# Bow wave at a retaining ring: limits and scaling

## Premises and the base result

A smooth pad carries a slurry film of uniform thickness $h_f$ at the pad's own velocity. The film meets a ring of outer radius $R$ that neither spins nor translates. The ring admits a thickness $h_g<h_f$, meaning that a layer $h_g$ keeps moving with the pad and passes beneath it. The excess $\Delta h=h_f-h_g$ stays outside and runs along the leading edge as a bow wave. I want its cross-sectional area $A$, taken perpendicular to the ring edge and counted above the admitted layer. The flow is steady and the slurry has constant density.

I measure $\theta$ from the most upstream point of the ring, so the leading edge is $-\pi/2<\theta<\pi/2$. First I take a uniform pad velocity $V$ and a wave much narrower than $R$. At the edge the pad moves inward at $V\cos\theta$ and tangentially at $V\sin\theta$. By symmetry no excess crosses $\theta=0$, so the volume flow along the edge is

$$Q(\theta)=\int_0^\theta V\cos\phi\,\Delta h\,R\,d\phi=VR\,\Delta h\sin\theta .$$

If the excess moves at $b$ times the tangential pad velocity, then $Q=A\,bV\sin\theta$ and

$$A=\frac{R(h_f-h_g)}{b}.$$

The sine cancels. At $\theta=0$, where flow and speed both vanish, I assign the limiting value.

Two values of $b$ follow from mechanics. If pad drag dominates every other force, the excess takes the pad's tangential speed and $b=1$. If there is no friction at all, the wave still collects tangential momentum from the film it absorbs. The ring's normal force and the turning of the path leave the tangential balance untouched, and I leave out pressure forces along the wave. With $u$ the speed of the excess,

$$Qu=\int_0^\theta (V\sin\phi)(V\cos\phi\,\Delta h\,R)\,d\phi=\tfrac12V^2R\,\Delta h\sin^2\theta ,$$

so $u=\tfrac12V\sin\theta$ and $b=1/2$. This is inelastic collection: each new parcel joins slower fluid gathered nearer the front.

## Dimensional analysis

My first list is $R,h_f,h_g,V,b,\theta$. Time enters through $V$ alone, so $V$ cannot appear in $A$ when $b$ is a given number. What remains is $A/R^2=F(h_f/R,h_g/R,b,\theta)$.

I can go further by giving horizontal and vertical lengths separate units. In the thin-wave kinematics no step compares a height with a width. An area has one factor of each, $R$ is horizontal, and the film thicknesses are vertical. Hence $A=R\,h_f\,G(h_g/h_f,b,\theta)$. The flow balance supplies $G=(1-h_g/h_f)/b$ and removes the angle.

The same units show how the result can be disturbed. A fixed width-to-height ratio of the wave ties the two length units together. A viscosity brings in a second time scale, and then $V$ returns.

## Setting and assumed numbers

The carrier holds a wafer of 300 mm diameter. I assume a radial width of 25 mm from the wafer edge to the outside of the ring, which makes $R=$ 175 mm. The film is 100 µm thick and I assume $h_g=$ 20 µm. I also assume a pad speed $V=$ 1 m/s at the ring centre. These numbers define a model carrier.

The excess is 80 µm, and the two areas are

- full pad drag, $b=1$: $A=$ 14 mm²;
- frictionless collection, $b=1/2$: $A=$ 28 mm².

Each shoulder, $\theta=\pm\pi/2$, sheds $VR\,\Delta h=$ 14 cm³/s. The wave volume over the leading half is $\pi RA$ and its throughput is $2VR\,\Delta h$, so the mean residence time is $\pi R/(2bV)$. That is 0.275 s for $b=1$ and twice as long for $b=1/2$. Film thickness drops out of this time, while speed drops out of the area.

## Film thickness and admitted thickness

With $\eta=h_g/h_f$,

$$A=\frac{Rh_f}{b}(1-\eta).$$

For a ring that admits little, $\eta\ll1$, the leading term is $Rh_f/b$ and the relative correction is $-\eta$. There are no higher terms. Near $\eta=1$ the area vanishes linearly. For $h_f\le h_g$ the ring can pass the whole film, and there is no excess to collect.

The logarithmic sensitivities, with $b$ held fixed, are

$$\frac{\partial\ln A}{\partial\ln h_f}=\frac1{1-\eta},\qquad \frac{\partial\ln A}{\partial\ln h_g}=-\frac{\eta}{1-\eta}.$$

I put the crossover at $\eta=1/2$, where the film splits equally and a small relative change in $h_g$ produces an equal and opposite relative change in $A$. Here $\eta=$ 0.200, and the sensitivities are 1.25 and −0.250. The model sits on the side where a small relative change in $h_g$ produces a smaller relative change in $A$.

## From collection to drag

The number $b$ hides a force balance, so I now let the balance choose it. The pad drags the wave through a sheared layer of thickness $\delta$ over a contact width $w$. With kinematic viscosity $\nu$, the force per unit edge length divided by density is $\kappa(V\sin\theta-u)$, where $\kappa=\nu w/\delta$. The stationary ring wall resists with $q\kappa u$. I hold $\kappa$ and $q$ constant along the edge and leave out pressure forces along the wave. The tangential balance is

$$\frac1R\frac{d(Qu)}{d\theta}=V^2\Delta h\sin\theta\cos\theta+\kappa(V\sin\theta-u)-q\kappa u .$$

Writing $u=\beta(\theta)V\sin\theta$ and $K=\kappa/(V\Delta h)$ gives

$$\beta'\sin\theta+2\beta\cos\theta=\cos\theta+K\left[1-(1+q)\beta\right],\qquad A=\frac{R\,\Delta h}{\beta(\theta)} .$$

**When is the section uniform?** Put $\beta=b$, a constant. Then $(2b-1)\cos\theta=K[1-(1+q)b]$. The left side varies with angle unless $b=1/2$. At finite, nonzero $K$ both sides must therefore vanish, which requires $b=1/2$ and $q=1$. A stationary wall with the same drag coefficient as the pad holds the frictionless value at any $K$. Otherwise uniformity is recovered in the limits $K\to0$, where $b=1/2$, and $K\to\infty$, where $b=1/(1+q)$.

The second limit has its own regimes. There $A=R\,\Delta h(1+q)$. A slippery wall, $q\ll1$, adds the relative correction $q$ to the full-drag area. A sticky wall, $q\gg1$, gives $qR\,\Delta h$ with relative correction $1/q$. The crossover is $q=1$.

**Frictionless wall.** For $q=0$ I set $\gamma=1-\beta$. The equation becomes $\gamma'\sin\theta+(2\cos\theta+K)\gamma=\cos\theta$, with integrating factor $\sin\theta\tan^K(\theta/2)$ once the equation is multiplied through. The solution that stays finite at the front is

$$\gamma(\theta)=\frac{\int_0^\theta\sin\phi\cos\phi\,\tan^K(\phi/2)\,d\phi}{\sin^2\theta\,\tan^K(\theta/2)} .$$

*Small $K$.* At zeroth order $\gamma=1/2$. The next term $Kg$ obeys $(g\sin^2\theta)'=-\tfrac12\sin\theta$, so $g=-1/[2(1+\cos\theta)]$ and

$$A\simeq2R\,\Delta h\left(1-\frac{K}{1+\cos\theta}\right).$$

Weak pad drag thins the wave, and to this order it does so twice as strongly at the shoulder as at the front.

*Large $K$.* Solving in powers of $1/K$ gives $\gamma\simeq\cos\theta/K+(\sin^2\theta-2\cos^2\theta)/K^2$, hence

$$A\simeq R\,\Delta h\left(1+\frac{\cos\theta}{K}-\frac{\cos2\theta}{K^2}\right).$$

Now the excess area sits at the front. At the shoulder the first correction vanishes and the second, $+1/K^2$, takes over.

*Crossover.* At the front, finiteness requires $\beta(0)=(1+K)/(2+K)$. This is halfway between 1/2 and 1 at $K=2$. At the shoulder $\gamma=\int_0^{\pi/2}\sin\phi\cos\phi\tan^K(\phi/2)\,d\phi$, which falls steadily with $K$ because the tangent is below 1 inside the range. At $K=1$ the integral is $1-\pi/4$, so $\beta(\pi/2)=\pi/4$. That already exceeds 3/4, and the shoulder passes its halfway point at some $K<1$. I use $K=1$ as the marker: there $\beta$ is 2/3 at the front and $\pi/4$ at the shoulder.

## Where the setting lies in drag

I assume $\nu=$ 1 mm²/s, a sheared layer $\delta=$ 0.5 mm and a wave whose width is $\lambda$ times its mean height, with $\lambda=$ 1 assumed. The area is then $w^2/\lambda$. For the contact width I use the thin-wave value at $b=1/2$, namely $w=\sqrt{2\lambda R\,\Delta h}=$ 5.29 mm, and keep that rule throughout this section. It gives

$$K=\frac{\nu}{\delta V}\sqrt{\frac{2\lambda R}{\Delta h}} .$$

The model has $K=$ 0.132, on the collection side of the marker. With a frictionless wall the solution gives

| position | $\beta$ | $A$ (mm²) |
|---|---:|---:|
| front, $\theta=0$ | 0.531 | 26.4 |
| shoulder, $\theta=\pi/2$ | 0.561 | 25.0 |

The first-order formula gives 26.1 mm² and 24.3 mm² for the same two places. With $q=1$ the area returns to 28 mm² at every angle.

The scaling $K\propto V^{-1}R^{1/2}\Delta h^{-1/2}$ turns the marker $K=1$ into three crossovers. In each I change one quantity and hold $\delta$, $\nu$ and $\lambda$ fixed:

- speed: $V=$ 0.132 m/s, with drag stronger below it;
- excess film: $\Delta h=$ 1.40 µm, with drag stronger below it;
- ring radius: $R=$ 10 m, with drag stronger above it.

At the film crossover the wave height is 0.700 mm, so the assumed sheared layer still fits inside it. Speed thus acts on the area through $K$: a fast pad approaches $2R\,\Delta h$ and a slow one approaches $R\,\Delta h$ when the wall is frictionless.

Pad speed $V$ is varied in the plot of $A$ at the front and at the shoulder for a frictionless wall, with $R=$ 175 mm, $\Delta h=$ 80 µm, $\nu=$ 1 mm²/s, $\delta=$ 0.5 mm and $\lambda=$ 1 held fixed. Both areas climb from near $R\,\Delta h$ to near $2R\,\Delta h$ as the pad speeds up. The shoulder stays thinner than the front throughout, and the gap between them is widest near the marker $K=1$.

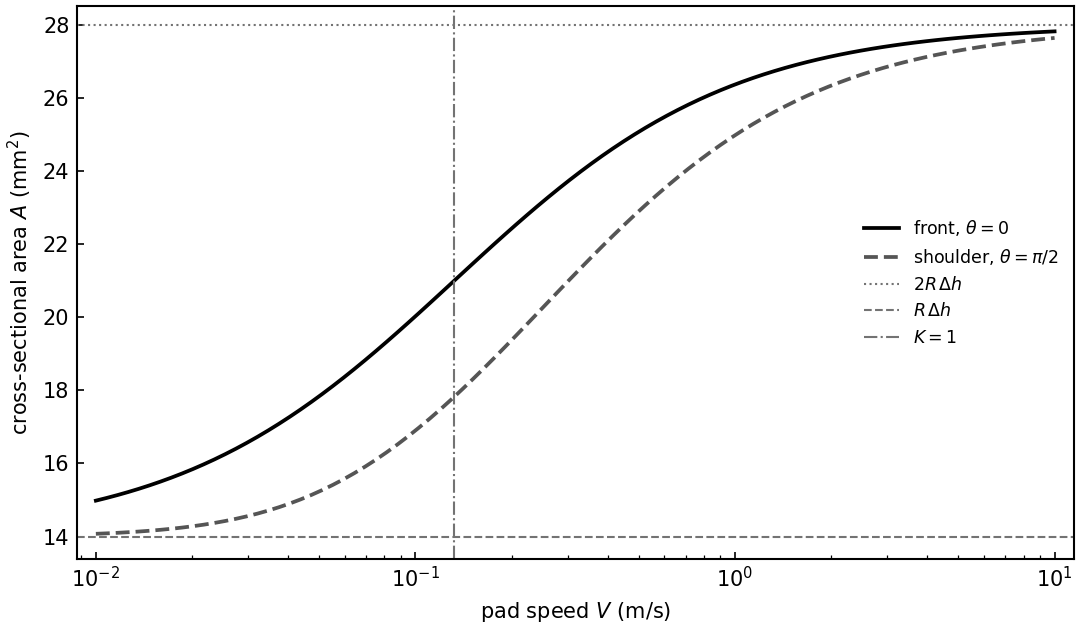

## Ring radius and wave width

Next I drop the condition $w\ll R$, keep $b$ as a given constant and take a uniform width $w$. The film is intercepted at radius $R+w$. For a uniformly translating pad the tangential velocity at a given angle does not depend on radius, so the flow balance becomes

$$A=\frac{\Delta h\,(R+w)}{b} .$$

With $A=w^2/\lambda$ and the length $\ell=\lambda\Delta h/b$, this is $w^2=\ell(R+w)$, whose positive root is

$$w=\frac\ell2+\sqrt{\frac{\ell^2}{4}+\ell R} .$$

For a large ring, $R\gg\ell$,

$$A\simeq\frac{R\,\Delta h}{b}\left(1+\sqrt{\frac{\ell}{R}}+\frac{\ell}{2R}\right).$$

For a small ring, $R\ll\ell$, the root tends to $w\simeq\ell+R$ and

$$A\simeq\lambda\left(\frac{\Delta h}{b}\right)^2\left(1+\frac{2R}{\ell}\right).$$

The leading area no longer depends on the ring, and the mean wave height tends to $\Delta h/b$. The two leading terms meet at $R=\ell$.

For $b=1/2$ the model has $\ell=$ 160 µm, far along the large-ring side: $\ell/R=$ 9.14 × 10⁻⁴. The width correction raises the area by 3.07 percent, to 28.9 mm². Its square-root form makes it decay slowly: a fourfold larger ring halves the leading relative correction.

## Distance from the pad axis

A rotating pad does not translate uniformly. Let its angular speed be $\Omega$ and let the ring centre lie at distance $D$ from its axis, with $V=\Omega D$. I return to a thin wave and count $\theta$ positive toward the side away from the axis. The rotation about the ring centre adds a purely tangential velocity $\Omega R$ at the edge:

$$v_n=V\cos\theta,\qquad v_t=V\left(\sin\theta+\frac RD\right).$$

For $D>R$ the tangential velocity vanishes at $\sin\theta_0=-R/D$. Excess leaves this point in both directions, and integration from $\theta_0$ gives $Q=VR\,\Delta h(\sin\theta+R/D)$. Dividing by $bv_t$ restores $A=R\,\Delta h/b$, with no correction in $R/D$. The frictionless value also survives, since $Qu=R\,\Delta h\int v_t\,dv_t=\tfrac12R\,\Delta h\,v_t^2$.

What changes is the division of the flow. The outer shoulder receives the fraction $\tfrac12(1+R/D)$. For a remote axis this is one half with the small correction $R/(2D)$. As $D$ falls to $R$, the fraction reaches one and the dividing point reaches the inner shoulder.

For $D<R$ there is no dividing point. With full drag, and no excess entering at the inner shoulder, the flow is $VR\,\Delta h(1+\sin\theta)$ and

$$A=R\,\Delta h\,\frac{1+\sin\theta}{\sin\theta+R/D} .$$

The section now grows toward the outer shoulder. For $D\ll R$ it becomes $D\,\Delta h(1+\sin\theta)[1-(D/R)\sin\theta]$ to first correction. The crossover from a uniform to a varying section is $D=R$.

I assume $D=$ 250 mm, which exceeds $R$. The dividing point then lies at $\theta_0=$ −44.4 degrees and the outer shoulder takes 85 percent of the excess. The area is the same on both branches.

## Summary of crossovers

| comparison | one side | other side | crossover |
|---|---|---|---|
| $h_g/h_f$ | $A\to Rh_f/b$ | $A\to0$ | $1/2$ |
| $K$, frictionless wall | $A\to2R\,\Delta h$ | $A\to R\,\Delta h$ | marker $K=1$ |
| $q$, large $K$ | $A\to R\,\Delta h$ | $A\to qR\,\Delta h$ | $1$ |
| $R/\ell$ | $A\to\lambda(\Delta h/b)^2$ | $A\to R\,\Delta h/b$ | $1$ |
| $D/R$, full drag | section varies | section uniform | $1$ |

For the model ring, the base law with $b=1/2$ gives 28 mm². Finite pad drag with a frictionless wall lowers this, finite width raises it, and the distance of the pad axis leaves it unchanged while $D>R$.